## Optimum oxidant concentration for dissolution with passivation

### Model and statement

An oxidant that both dissolves a metal and passivates it enters the polishing rate twice, with opposite effects. The model treated here is a nickel surface polished in a slurry of hydrogen peroxide and citrate. The peroxide concentration at the surface is $C>0$ and is constant in time. Temperature, pH, citrate concentration, polishing pressure and sliding speed are held fixed when different values of $C$ are compared. The surface is divided into equivalent patches, each of which is either *active* or *passive*, and four premises define their behaviour.

1. **Dissolution.** On an active patch the metal is oxidised and carried off as a citrate complex. The overall reaction is taken to be
$$\mathrm{Ni+H_2O_2+2H^++Cit^{3-}\longrightarrow NiCit^-+2H_2O},$$
with a rate of first order in peroxide. An active patch therefore recedes at the speed $kC$, where $k$ contains the dependence on citrate and pH. A passive patch does not recede.

2. **Passivation.** An active patch becomes covered by a protective film after a mean time $\tau_a=1/(k_pC^m)$. The exponent $m>0$ is the passivation order and need not be an integer. Passivation is called *cooperative* when $m>1$, so that doubling $C$ more than doubles the passivation frequency $1/\tau_a$.

3. **Reopening.** The film is removed by abrasion and by citrate attack after a mean time $\tau_p=1/k_d$, which does not depend on $C$.

4. **Removal rate.** The rate $R$ is the mean depth dissolved per unit time on the active patches, averaged over the whole surface. Metal bound in the film is not counted in $R$.

The constants $k$, $k_p$ and $k_d$ are positive and independent of $C$. With the abbreviation $K=k_p/k_d$, which has the dimension of concentration to the power $-m$, the steady removal rate is

$$R(C)=\frac{kC}{1+KC^m}. \tag{1}$$

For $m>1$ this rate has a single maximum, with position and height

$$C^*=\bigl[K(m-1)\bigr]^{-1/m},\qquad R^*=\frac{m-1}{m}\,kC^*. \tag{2}$$

For $m\le 1$ it rises with $C$ throughout and has no peak at finite concentration.

The first derivation below treats the whole surface at one instant and locates the peak by differentiation. The second follows one patch through time and finds the peak from an inequality. Neither uses a result of the other.

### First derivation: coverage balance and differentiation

Let $\theta(t)$ be the fraction of the surface that is passive. Suppose that an active patch has the constant probability $k_pC^m$ per unit time of becoming passive, and a passive patch the constant probability $k_d$ per unit time of reopening. Both lifetimes are then exponentially distributed, with the means required by premises 2 and 3. For a large number of patches the passive fraction gains from the active fraction $1-\theta$ and loses in proportion to itself:

$$\frac{d\theta}{dt}=k_pC^m(1-\theta)-k_d\,\theta . \tag{3}$$

At constant $C$ this is a linear equation with constant coefficients. Its solution from the initial coverage $\theta_0$ is

$$\theta(t)=\theta_s+(\theta_0-\theta_s)\,e^{-\lambda t},\qquad \lambda=k_pC^m+k_d, \tag{4}$$

where

$$\theta_s=\frac{k_pC^m}{k_pC^m+k_d}=\frac{KC^m}{1+KC^m}. \tag{5}$$

Since $\lambda>0$, every initial coverage relaxes to $\theta_s$. The active fraction then equals $1/(1+KC^m)$ and recedes at the speed $kC$, while the rest of the surface stands still. The area average is $R=kC(1-\theta_s)$, which is Eq. (1).

The quotient rule gives

$$\frac{dR}{dC}=k\,\frac{(1+KC^m)-C\cdot mKC^{m-1}}{(1+KC^m)^2}
=k\,\frac{1-(m-1)KC^m}{(1+KC^m)^2}. \tag{6}$$

The denominator is positive, so the slope has the sign of the numerator $1-(m-1)KC^m$. There are three cases.

**Order $m>1$.** The numerator starts from 1 at $C=0$ and falls strictly and without bound. It therefore changes sign once, from positive to negative, at the concentration that satisfies

$$KC^{*m}=\frac{1}{m-1}. \tag{7}$$

The rate rises below this concentration and falls above it, so the stationary point is the global maximum. Solving Eq. (7) gives $C^*=[K(m-1)]^{-1/m}$. The denominator of Eq. (1) there is $1+1/(m-1)=m/(m-1)$, and hence $R^*=kC^*(m-1)/m$. This establishes Eq. (2). Far above the peak, $R$ is asymptotic to $(k/K)C^{1-m}$ and tends to zero.

**Order $m=1$.** The numerator equals 1. The rate rises strictly towards the plateau $k/K$, which it does not reach at any finite $C$.

**Order $m<1$.** The numerator is $1+(1-m)KC^m>1$. The rate rises strictly, and its asymptote $(k/K)C^{1-m}$ grows without bound.

Orders $m\le1$ are compared with cooperative orders $m>1$ in the figure, which shows Eq. (1) as $K^{1/m}R/k$ against $K^{1/m}C$, so that $m$ is the only remaining parameter. All curves cross at $KC^m=1$, where half of the surface is passive. The rate keeps rising for $m=1/2$ and approaches its plateau for $m=1$, whereas for $m=3/2$, 2 and 4 it passes through a single maximum and then falls towards zero, the faster the higher the order.

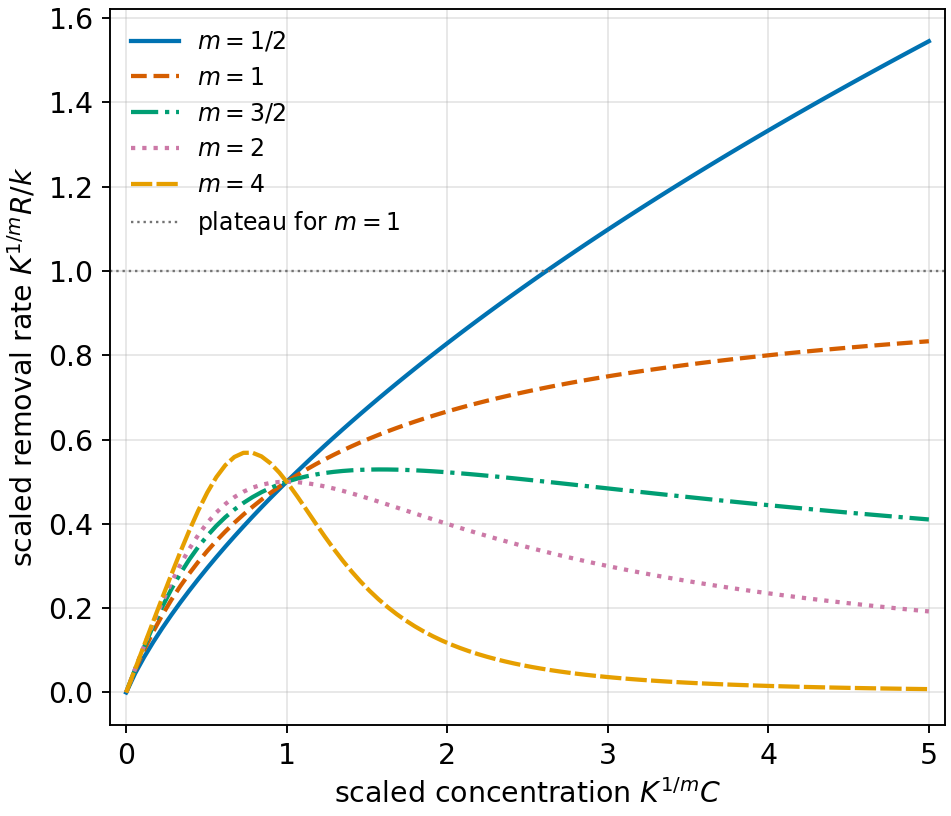

The balance at the peak can be expressed through the coverage. Multiplying Eq. (6) by $C/R$ and using Eq. (5) gives the apparent reaction order in peroxide,

$$\frac{d\ln R}{d\ln C}=1-m\,\theta_s . \tag{8}$$

The term 1 is the gain from faster dissolution of the active patches, and the term $m\theta_s$ is the loss from their shrinking area. The two cancel at

$$\theta^*=\frac1m . \tag{9}$$

Because $\theta_s<1$ at every finite concentration, this coverage can be reached when $m>1$ and cannot be reached when $m\le1$.

Equation (5) also gives $d\theta_s/d\ln C=m\theta_s(1-\theta_s)$. The second derivative of $\ln R$ with respect to $\ln C$ is therefore $-m^2\theta_s(1-\theta_s)$, which equals $-(m-1)$ at the peak. To second order in $\ln(C/C^*)$,

$$\ln\frac{R}{R^*}\simeq-\frac{m-1}{2}\left(\ln\frac{C}{C^*}\right)^2 . \tag{10}$$

### Second derivation: cycles of one patch and an inequality

Follow a single patch from a moment at which it has just reopened. Its history is a sequence of cycles. In cycle $j$ it is active for a time $A_j$ and then passive for a time $B_j$. Suppose that the pairs $(A_j,B_j)$ are independent of one another and identically distributed, with the finite means $\tau_a$ and $\tau_p$ of premises 2 and 3. The form of the distribution is left open.

After $N$ complete cycles, the accumulated active time and the elapsed time are

$$S_N=\sum_{j=1}^{N}A_j,\qquad T_N=\sum_{j=1}^{N}(A_j+B_j),$$

and the patch has receded by $kCS_N$. The depth $z(t)$ does not decrease with time. For $T_N\le t<T_{N+1}$ it therefore lies between $kCS_N$ and $kCS_{N+1}$, so that

$$kC\,\frac{S_N}{T_{N+1}}\le\frac{z(t)}{t}\le kC\,\frac{S_{N+1}}{T_N}. \tag{11}$$

By the strong law of large numbers, $S_N/N\to\tau_a$ and $T_N/N\to\tau_a+\tau_p$ with probability one. As $t\to\infty$ the number of completed cycles grows without bound and $(N+1)/N\to1$. Both sides of Eq. (11) then have the same limit,

$$R=\lim_{t\to\infty}\frac{z(t)}{t}=\frac{kC\,\tau_a}{\tau_a+\tau_p}. \tag{12}$$

All patches are equivalent, so this is also the long-time rate of the whole surface. Its reciprocal is the time needed to remove unit depth. Inserting $\tau_p/\tau_a=KC^m$ gives

$$\frac1R=\frac{1}{kC}+\frac{K}{k}\,C^{m-1}, \tag{13}$$

which is equivalent to Eq. (1). The first term is the time spent dissolving, per unit depth. The second is the time spent waiting under the film: the removal of unit depth takes $1/(kC\tau_a)$ cycles on average, and each includes a mean wait $\tau_p$. The highest rate corresponds to the smallest sum of these two times.

For $m\le1$ the dissolving time falls strictly as $C$ increases, and the waiting time falls or stays constant. Their sum falls strictly. Any concentration is then outdone by a higher one, and no finite optimum exists.

For $m>1$ the waiting time grows with $C$, and the two terms compete. The weighted inequality of the arithmetic and geometric means states that, for positive $u$ and $v$ and a weight $0<w<1$,

$$wu+(1-w)v\ \ge\ u^{w}v^{1-w}, \tag{14}$$

with equality when $u=v$ and strict inequality otherwise. To make the left side equal to $1/R$, set

$$u=\frac{1}{wkC},\qquad v=\frac{KC^{m-1}}{(1-w)k}.$$

The right side of Eq. (14) then contains $C$ to the power $-w+(1-w)(m-1)$. The bound is the same for all concentrations if this exponent vanishes, which fixes the weights:

$$w=\frac{m-1}{m},\qquad 1-w=\frac1m .$$

Both lie between 0 and 1 because $m>1$. With these weights,

$$\frac1R\ \ge\ \frac1k\left(\frac{m}{m-1}\right)^{(m-1)/m}(mK)^{1/m}
=\frac{m}{(m-1)\,k}\,\bigl[K(m-1)\bigr]^{1/m}. \tag{15}$$

Equation (15) is a ceiling on the removal rate that holds at every concentration. The ceiling is reached when $u=v$, that is, when

$$\frac{m}{(m-1)\,kC}=\frac{mKC^{m-1}}{k}.$$

This condition reduces to $(m-1)KC^m=1$, whose single positive root is $C^*=[K(m-1)]^{-1/m}$. At every other concentration the inequality is strict, so the maximum is global and unique. The right side of Eq. (15) can now be written as $m/[(m-1)kC^*]$, and its reciprocal is $R^*=kC^*(m-1)/m$. This establishes Eq. (2) a second time.

At $u=v$ the two terms $wu$ and $(1-w)v$ make up the fractions $w$ and $1-w$ of the total time. At the optimum a patch thus spends the fraction $1/m$ of its time under the film. This time fraction for one patch agrees with the area fraction of Eq. (9).

### Shape of the peak and effect of the load

For $m>1$, put $x=C/C^*$. Then $KC^m=x^m/(m-1)$, and Eqs. (1) and (2) combine to give

$$\frac{R}{R^*}=\frac{m\,x}{m-1+x^m}. \tag{16}$$

The constants $k$ and $K$ set the scales of the two axes, and $m$ sets the shape. The rate is at least a fraction $f$ of its peak, with $0<f<1$, between the two roots $x_-<1<x_+$ of $mx=f\,(m-1+x^m)$. For $m=2$ this equation is quadratic, with the roots

$$x_\pm=\frac{1\pm\sqrt{1-f^2}}{f}. \tag{17}$$

The table lists the roots for $f$ = 0.9. The window narrows from each row to the next.

| $m$ | $\theta^*$ | $R^*/(kC^*)$ | $x_-$ | $x_+$ |
|---|---|---|---|---|
| 3/2 | 2/3 | 1/3 | 0.534 | 2.01 |
| 2 | 1/2 | 1/2 | 0.627 | 1.60 |
| 3 | 1/3 | 2/3 | 0.705 | 1.37 |
| 4 | 1/4 | 3/4 | 0.744 | 1.28 |

To bring in the mechanical action, assume that reopening has a chemical part $k_0$ and an abrasive part proportional to the pressure $P$ and the sliding speed $V$:

$$k_d=k_0+\beta PV,\qquad C^*=\left[\frac{k_0+\beta PV}{(m-1)\,k_p}\right]^{1/m}. \tag{18}$$

If $k$ and $k_p$ do not depend on the load, both $C^*$ and $R^*$ scale as $k_d^{1/m}$. The peaks obtained at different loads then lie on one straight line through the origin of the $(C,R)$ plane, with slope $k(m-1)/m$.

A recess that the pad does not touch, but which sees the same concentration, reopens at the rate $k_0$. It dissolves at the rate $R_0$ given by Eq. (1) with $K$ replaced by $K_0=k_p/k_0$. The contrast between loaded and recessed areas is

$$\frac{R}{R_0}=\frac{1+K_0C^m}{1+KC^m},\qquad 
\left.\frac{R}{R_0}\right|_{C^*}=\frac{m-1+k_d/k_0}{m}. \tag{19}$$

The derivative of this ratio with respect to $C^m$ is $(K_0-K)/(1+KC^m)^2$, which is positive under load. Raising the concentration beyond $C^*$ therefore lowers the rate while it continues to raise the contrast, towards the limit $k_d/k_0$.

### A numerical example

Take the following assumed parameters; the results belong to this model slurry and are not measured properties of nickel. The order is $m$ = 2, and the chemical constants are $k$ = 2 × 10⁻¹¹ m⁴/(mol s), $k_p$ = 10⁻⁵ m⁶/(mol² s) and $k_0$ = 0.1 s⁻¹. The assumed abrasion coefficient is $\beta$ = 5 × 10⁻⁵ Pa⁻¹ m⁻¹.

At $P$ = 20 kPa and $V$ = 1 m/s, Eq. (18) gives $k_d$ = 1.10 s⁻¹, so that $K$ = 9.09 × 10⁻⁶ m⁶/mol². By Eq. (2) the peak lies at $C^*$ = 332 mol/m³ and has the height $R^*$ = 3.32 nm/s. By Eq. (17) the rate is at least 0.9 of this value from 208 to 529 mol/m³. At the peak the coverage relaxes with the time constant $1/\lambda=(m-1)/(mk_d)$, here 0.455 s.

Doubling the pressure multiplies both $C^*$ and $R^*$ by 1.38. At the original pressure the contrast of Eq. (19) is 6 at the peak, and its limit at high concentration is 11.

### What each route assumes

**Premises common to both.** Both routes use two patch states, first-order dissolution on the active state, a mean active lifetime proportional to $C^{-m}$, and a mean passive lifetime independent of $C$. Both take $C$ to be the concentration at the surface. Identifying it with the concentration in the supplied slurry is a further premise, namely that transport and decomposition leave the two equal. The load law of Eq. (18) is not needed for Eq. (2).

Both routes also leave the metal in the film out of $R$. If each reopening removes an additional metal thickness $h$, the mean depth per cycle becomes $kC\tau_a+h$, and the total rate is

$$R_{\mathrm{tot}}=\frac{kC\tau_a+h}{\tau_a+\tau_p}=\frac{kC+hk_pC^m}{1+KC^m}. \tag{20}$$

For $m=2$ the slope of this function has the sign of $1+2\varepsilon x-x^2$, where $\varepsilon=hk_d/(kC^*)$. Its peak lies at $x=\varepsilon+\sqrt{1+\varepsilon^2}$, above the peak of the dissolution rate. An assumed $h$ = 0.2 nm in the example gives $\varepsilon$ = 0.0332 and $x$ = 1.034.

**The coverage route.** Equation (3) assumes that the probability per unit time of leaving a state does not depend on how long the patch has been in it. It also assumes enough patches for the area fraction to equal the probability of being passive. The steady rate applies at times long compared with $1/\lambda$. In return for these premises the route gives the transient, Eq. (4). Its optimisation step needs a differentiable rate law and a sign analysis to show that the stationary point is the global maximum, and it yields the apparent order and the curvature, Eqs. (8) and (10).

**The cycle route.** Equation (12) assumes independent, identically distributed cycles with finite mean durations, observed over many cycles. It requires neither exponential lifetimes nor a large number of patches, and the active and passive times within one cycle may be correlated. Because it uses the mean lifetimes and nothing more, it gives no relaxation time. Its optimisation step takes no derivative. It relies on $1/R$ being a sum of two positive powers of $C$ with exponents of opposite sign, and it yields the global bound and the uniqueness of the optimum together.

The statistical premise of the cycle route is the weaker of the two. Consider a film that is removed in two successive stages, each with the probability $2k_d$ per unit time. The passive lifetime has the density $4k_d^2\,t\,e^{-2k_dt}$, which is not exponential, so Eq. (3) does not describe it. Its mean is still $1/k_d$, so Eq. (12) applies unchanged. As a check, let $p_0$ be the steady probability of the active state and $p_1$, $p_2$ those of the two film stages. Equal fluxes around the cycle require $k_pC^mp_0=2k_dp_1=2k_dp_2$, and normalisation gives $p_0=1/(1+KC^m)$. The rate $kCp_0$ is again Eq. (1), with the optimum of Eq. (2).